The low-energy axial critical angle: from angle readings to the screening length

1. The problem

An ion that travels at a small angle ψ to a row of atoms is steered by many atoms in succession, and the row can be replaced by a continuous string. The replacement requires the deflection to be spread over more than one atomic spacing, and this requirement sets a critical angle ψc. This page derives the low-energy form ψ₂ of that angle and then runs the argument backwards, from angles to the parameters of the potential.

The setting is arsenic (Z₁ = 33) along ⟨110⟩ in silicon (Z₂ = 14) at 100 keV, with four lower energies added to show the energy dependence. The row is modelled as a straight line of equally spaced atoms with an assumed spacing d = 3.8 Å. Results that rest on d belong to this model string and are not properties of silicon.

The N = 5 readings θᵢ below are made up for the exercise and rounded as data are. They stand for the values of ψc, as defined in Section 3, that a calculation in this setting would report.

  Eᵢ (keV) | θᵢ (degrees)
  5 | 10.27
  10 | 8.53
  20 | 7.17
  50 | 5.65
  100 | 4.65

Each reading carries an independent random error with relative standard deviation σ = 0.5 %, rounding included. The energies carry no random error. There are four questions.

(a) With which power of the energy does the angle fall?
(b) Which screening length do the readings imply?
(c) What is ψ₂ at 100 keV, and how do the errors carry through to it?
(d) Could the readings have fixed d as well?

2. Premises and the string potential

The ion moves classically and non-relativistically with laboratory energy E and loses no energy during an encounter. The atoms are fixed at their sites, and one infinitely long string acts on the ion. Angles are small, so sin ψ and tan ψ are replaced by ψ. Angles are in radians in all formulas. Logarithms of energies and lengths are taken in fixed units, which cancel from the results.

With the elementary charge qₑ, write e² = qₑ²/(4πε₀) and K = Z₁Z₂e². Here K = 6.65 keV Å. At a distance R from one atom, the ion has Lindhard's standard potential energy

  V(R) = K [1/R − 1/√(R² + b²)],  b = Ca.  (1)

The screening length b is the unknown. By convention it is written as a pure number C times the Thomas–Fermi length

  a = (9π²/128)^(1/3) a₀ / √(Z₁^(2/3) + Z₂^(2/3)) = 0.1168 Å,

where a₀ is the Bohr radius. Finding b and finding C are therefore the same task.

Let z run along the string and let r be the distance from it. Spreading the atoms evenly along z gives the string potential U(r), which is 1/d times the integral of V(√(r² + z²)) over all z. The integrand has the antiderivative

  K [arsinh(z/r) − arsinh(z/√(r² + b²))],

which tends to ±(K/2) ln(1 + b²/r²) as z → ±∞. Hence

  U(r) = (K/d) ln(1 + b²/r²) = ½ E ψ₁² ln(1 + b²/r²),  (2)

  ψ₁ = √(2Z₁Z₂e²/(Ed)).

For r ≫ b the logarithm can be replaced by the first term of its series, which gives the tail of the potential:

  U(r) ≈ ½ E ψ₁² b²/r².  (3)

3. Where the string picture breaks down

Since U does not depend on z, the velocity along the string is constant and the transverse energy is conserved. An ion that makes the angle ψ with the string when far from it has the transverse energy Eψ². Angular momentum about the string adds a positive centrifugal term and moves the turning point outwards, so the closest approach belongs to an ion aimed straight at the string. With r′ the slope of its path r(z),

  E r′² + U(r) = Eψ².  (4)

The ion turns at the distance r₀ where U(r₀) = Eψ². Solving this with the full potential (2) gives

  r₀ = b/√(exp(w) − 1),  w = 2ψ²/ψ₁² = Edψ²/K.  (5)

With the tail (3) it gives instead

  r₀ = bψ₁/(√2 ψ).  (6)

The length of the encounter follows from the path. In the tail, (4) reads r′² = ψ²(1 − r₀²/r²), and its solution with the turning point at z = 0 is r² = r₀² + ψ²z². Along this path the potential energy is Eψ²/(1 + ψ²z²/r₀²), which falls to half its peak at z = ±r₀/ψ. We adopt r₀/ψ as the length of the encounter, for the full potential too. The string picture is taken to hold when this length exceeds the spacing:

  r₀ > dψ.  (7)

The left side falls steadily from infinity towards zero as ψ grows, and the right side rises from zero. They cross once, and the crossing defines ψc. Putting r₀ = dψc into (5) gives

  2ψc²/ψ₁² = ln(1 + b²/(d²ψc²)).  (8)

If the tail value (6) is used, condition (7) becomes bψ₁/(√2 ψ) > dψ, that is ψ < ψ₂, with

  ψ₂ = √(C a ψ₁/(√2 d)).  (9)

This is the low-energy critical angle. Because ψ₁ varies as E^(−1/2), ψ₂ varies as E^(−1/4). Inserting ψ₁ makes this explicit:

  ψ₂ = (E₀/E)^(1/4),  E₀ = K b²/d³.  (10)

4. The range of the tail formula

The tail requires b²/r₀² to be small at the critical angle. With r₀ = dψ₂ this ratio is

  x = b²/(dψ₂)² = √2 b/(dψ₁) = √(E/E*),  E* = K d/b².  (11)

A slower ion thus turns further from the string, which is why (9) is a low-energy result. The small-angle premise requires E ≫ E₀ by (10), so (9) holds for E₀ ≪ E ≪ E*.

The error of the tail formula follows from (8). Equation (9) gives 2ψ₂²/ψ₁² = x, so with u = ψc²/ψ₂² equation (8) becomes

  x u = ln(1 + x/u).

The logarithm is smaller than x/u, so u < 1: the tail formula overestimates ψc. Expanding the logarithm gives u² = 1 − x/(2u) + O(x²). Then u = 1 − x/4 + O(x²), and

  ψc/ψ₂ = 1 − x/8 + O(x²).  (12)

The value of x depends on the unknown b, so the readings themselves have to show whether this correction matters.

5. First pass: a power law

Fit ln θ = constant − p ln E by least squares. The random error of each ln θᵢ is σ, so the points have equal weights. Let tᵢ be ln Eᵢ minus the mean of the five logarithms. Then

  p = −Σ tᵢ ln θᵢ / Σ tᵢ².  (13)

This is a linear combination of independent terms, so its variance is σ² Σ tᵢ²/(Σ tᵢ²)² and its standard error is σ/√(Σ tᵢ²). With Σ tᵢ² = 5.79,

  p = 0.2627 ± 0.0021.

This answers (a). The exponent exceeds 1/4 by 6.1 standard errors. The sign of the excess agrees with (12), in which the correction lowers the angle more at higher energy.

Suppose that we impose p = 1/4 nevertheless. By (10), each reading then gives an estimate Eᵢθᵢ⁴ of E₀, and the least-squares value of ln E₀ is the mean of ln(Eᵢθᵢ⁴), with standard error 4σ/√N. The result is E₀ = 4.80 eV, with a relative error of 0.89 %. The spacing and the screening length enter (10) through the single combination b²/d³, so d has to be supplied before b can be extracted. With the assumed d, the tail estimate is

  b_T = √(E₀d³/K) = 0.1990 Å,

with a relative random error 2σ/√N = 0.45 %.

To judge the fit, form χ², the sum of the squared residuals of ln θᵢ divided by σ². For a correct model that is linear in one fitted parameter, its expected value is N − 1 = 4. The tail fit gives χ² = 41.8, more than five times as much. The readings are precise enough to resolve the departure from (10), so the inversion has to use the full potential.

6. Second pass: inverting the full condition

Equation (8) is implicit in ψc, but it can be solved for b in closed form. Each reading gives its own estimate,

  bᵢ = d θᵢ √(exp(wᵢ) − 1),  wᵢ = Eᵢ d θᵢ²/K.  (14)

Replacing exp(w) − 1 by w returns the tail estimate d θᵢ √wᵢ, and the geometric mean of these five values is b_T.

To combine the bᵢ we need their errors. Write δ for a small change. From (14), ln b = ln d + ln θ + ½ ln(exp(w) − 1), and δ ln w = 2 δ ln θ + δ ln E + δ ln d. The derivative of ln(exp(w) − 1) with respect to ln w is

  g = w/(1 − exp(−w)) = 1 + w/2 + O(w²).

Collecting terms gives the first-order error law

  δ ln b = (1 + g) δ ln θ + (g/2) δ ln E + (1 + g/2) δ ln d.  (15)

In the tail limit g → 1, and the three coefficients become 2, 1/2 and 3/2. These are the powers in b = θ²√(Ed³/K), the inverse of (10). By (15), the random relative error of bᵢ is (1 + gᵢ)σ.

  Eᵢ (keV) | wᵢ | gᵢ | tail estimate (Å) | bᵢ (Å)
  5 | 0.092 | 1.047 | 0.2063 | 0.2112 ± 0.0022
  10 | 0.127 | 1.065 | 0.2013 | 0.2078 ± 0.0021
  20 | 0.179 | 1.092 | 0.2011 | 0.2105 ± 0.0022
  50 | 0.278 | 1.145 | 0.1975 | 0.2120 ± 0.0023
  100 | 0.376 | 1.200 | 0.1892 | 0.2084 ± 0.0023

Weight each ln bᵢ in proportion to its inverse variance, with Wᵢ = 1/(1 + gᵢ)². The weighted mean and its standard error s_b are

  ln b = Σ Wᵢ ln bᵢ / Σ Wᵢ,  s_b = σ/√(Σ Wᵢ).  (16)

They give b = 0.2100 Å with s_b = 0.47 %.

As a check, put this b back into (8) and solve numerically for ψc at each energy.

  Eᵢ (keV) | ψc (degrees) | ln(θᵢ/ψc)/σ
  5 | 10.242 | 0.54
  10 | 8.573 | -1.00
  20 | 7.162 | 0.22
  50 | 5.625 | 0.90
  100 | 4.666 | -0.67

Now χ² = 2.6, below its expected value of 4, with the same number of fitted parameters as before.

The full model also accounts for the exponent. Holding b and d fixed in (15) gives the local exponent

  −∂ ln ψc/∂ ln E = g/(2(1 + g)).

Since 1 − exp(−w) < w, we have g > 1, so the local exponent exceeds 1/4 and tends to 1/4 as w → 0. It runs from 0.256 at the lowest energy to 0.273 at the highest. Applying (13) to the five fitted angles gives p = 0.2624, within one standard error of the value from the readings.

The bias of the first pass follows from (14) too. The ratio of the tail estimate to bᵢ is √(wᵢ/(exp(wᵢ) − 1)), whose logarithm is −wᵢ/4 to first order. Averaging over the readings predicts ln(b_T/b) ≈ -0.053, and the two fits give -0.054. This bias is more than ten times the random error of b_T, and repeating the readings would not reduce it.

7. Errors common to all readings

An error in the angle scale, in the energy scale or in d shifts all the ln bᵢ in the same direction, so it does not average out. Take the weighted mean of (15), and let ḡ = Σ Wᵢgᵢ/Σ Wᵢ = 1.107. A change in the weights multiplies the residuals and is of second order in the errors. To first order, therefore,

  δ ln b = (1 + ḡ) δ ln θ + (ḡ/2) δ ln E + (1 + ḡ/2) δ ln d,  (17)

where each δ now denotes a shift common to all the values entered in the fit.

The angle ψ₂ at a specified true energy is calculated from the fitted b and the same d. Equation (10) gives δ ln ψ₂ = ½ δ ln b − ¾ δ ln d. The spacing appears both here and inside b, so (17) has to be inserted before any squares are added:

  δ ln ψ₂ = ((1 + ḡ)/2) δ ln θ + (ḡ/4) δ ln E + ((ḡ − 1)/4) δ ln d.  (18)

The random errors contribute a further s_b/2 to ln ψ₂.

Assume independent relative standard uncertainties of 0.5 % in the angle scale, 2 % in the energy scale and 1 % in d. Independent contributions add in quadrature, which gives this budget.

  Source | in b (%) | in ψ₂ (%)
  random errors | 0.47 | 0.24
  angle scale | 1.05 | 0.53
  energy scale | 1.11 | 0.55
  spacing d | 1.55 | 0.03
  total | 2.23 | 0.80

The spacing is the largest source of error for b and the smallest for ψ₂. In the tail limit the readings fix b²/d³, which is the very combination that ψ₂ needs, so a wrong d is compensated by the fitted b. The coefficient (ḡ − 1)/4 in (18) measures what is left of the dependence on d.

8. Results at 100 keV

The answer to (b), with the total uncertainty, is

  b = (0.210 ± 0.005) Å,  C = b/a = 1.80 ± 0.04.

The fitted b gives E₀ = 5.35 eV and E* = 573 keV, and all five energies lie between these limits. At 100 keV, ψ₁ = 10.72°, and (9) gives the answer to (c):

  ψ₂ = (4.90 ± 0.04)°.

The full condition (8) gives ψc = 4.67°, with a turning distance dψc = 0.309 Å, or 1.47 times b. The expansion parameter is x = 0.418. The ratio ψc/ψ₂ is 0.952, against 0.948 from the first-order formula (12). At this energy ψ₂ thus exceeds ψc by 5.0 %, which is larger than the total uncertainty of ψ₂.

The plot below shows ψc/ψ₂ against energy for the fitted b = 0.210 Å and the assumed d = 3.8 Å, together with the five readings divided by ψ₂. The readings follow the full condition (8), which lies below the tail formula at every energy and falls further below it as E rises. The first-order formula (12) stays close to the full result over the range of the readings, but increasingly overstates the correction as E approaches and passes E* = 573 keV.

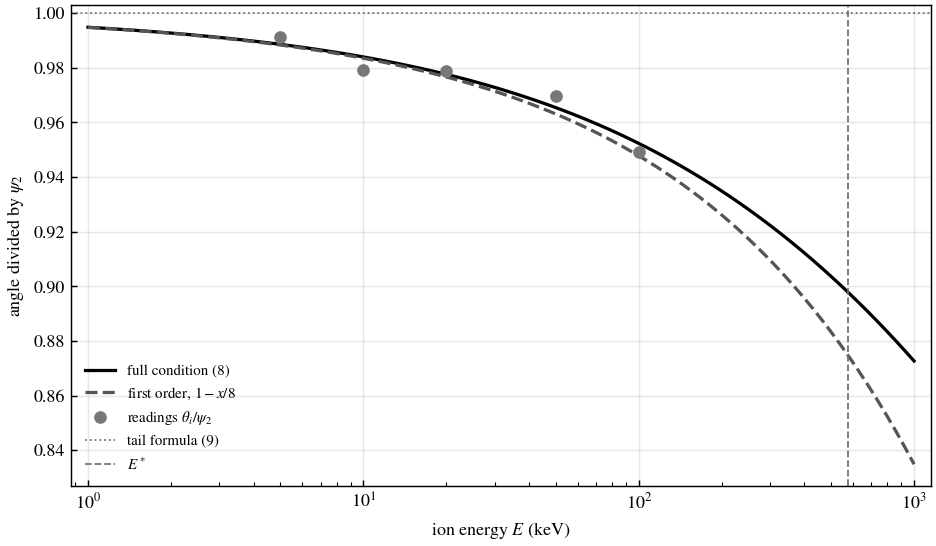

9. What the readings can separate

To answer (d), free the spacing and write it as d_f = d exp(Δ), working to first order in Δ. By (15), each ln bᵢ moves by (1 + gᵢ/2)Δ, and their weighted mean moves by (1 + ḡ/2)Δ. The best Δ makes the five estimates agree as well as possible, so it minimises

  Σ Wᵢ [ln bᵢ − ln b + (gᵢ − ḡ)Δ/2]².

Setting the derivative with respect to Δ to zero gives

  Δ = −(2/S) Σ Wᵢ (gᵢ − ḡ)(ln bᵢ − ln b),  S = Σ Wᵢ (gᵢ − ḡ)².  (19)

The term in ln b drops out because Σ Wᵢ(gᵢ − ḡ) = 0. Each ln bᵢ has the variance σ²/Wᵢ, so the standard error of Δ is s_Δ = 2σ/√S. In the tail limit all gᵢ equal 1, S vanishes and s_Δ diverges. The information on d thus comes from the departure from the E^(−1/4) law.

The readings give S = 0.00344, Δ = 0.03 and s_Δ = 0.17. The freed spacing is d_f = 3.9 Å, within one standard error of the assumed value.

The freed screening length b_f obeys ln b_f = ln b + (1 + ḡ/2)Δ. The covariance of ln b and Δ is proportional to Σ Wᵢ(gᵢ − ḡ) and vanishes, so the standard error of ln b_f is

  s_f = √(s_b² + (1 + ḡ/2)² s_Δ²) = 0.26.

This is 56 times the random error with d held fixed. The correlation coefficient of ln b_f and ln d_f is (1 + ḡ/2)s_Δ/s_f = 0.9998, so the two parameters can move together with little change in χ². Since s_Δ is proportional to σ, reducing it to 1 % at these energies would need σ = 0.029 %. At 100 keV that is 0.0014°, less than the last digit of the readings.

The coefficient in the criterion cannot be separated from b at any precision. If (7) is replaced by r₀ > κdψ with a constant κ, then b is replaced by b/κ in (8) and (9), and nothing else in them changes. Every angle depends on b and κ through that ratio. The readings therefore determine C/κ = 1.80 ± 0.04 for the assumed spacing, and this equals C under the convention κ = 1 adopted in (7).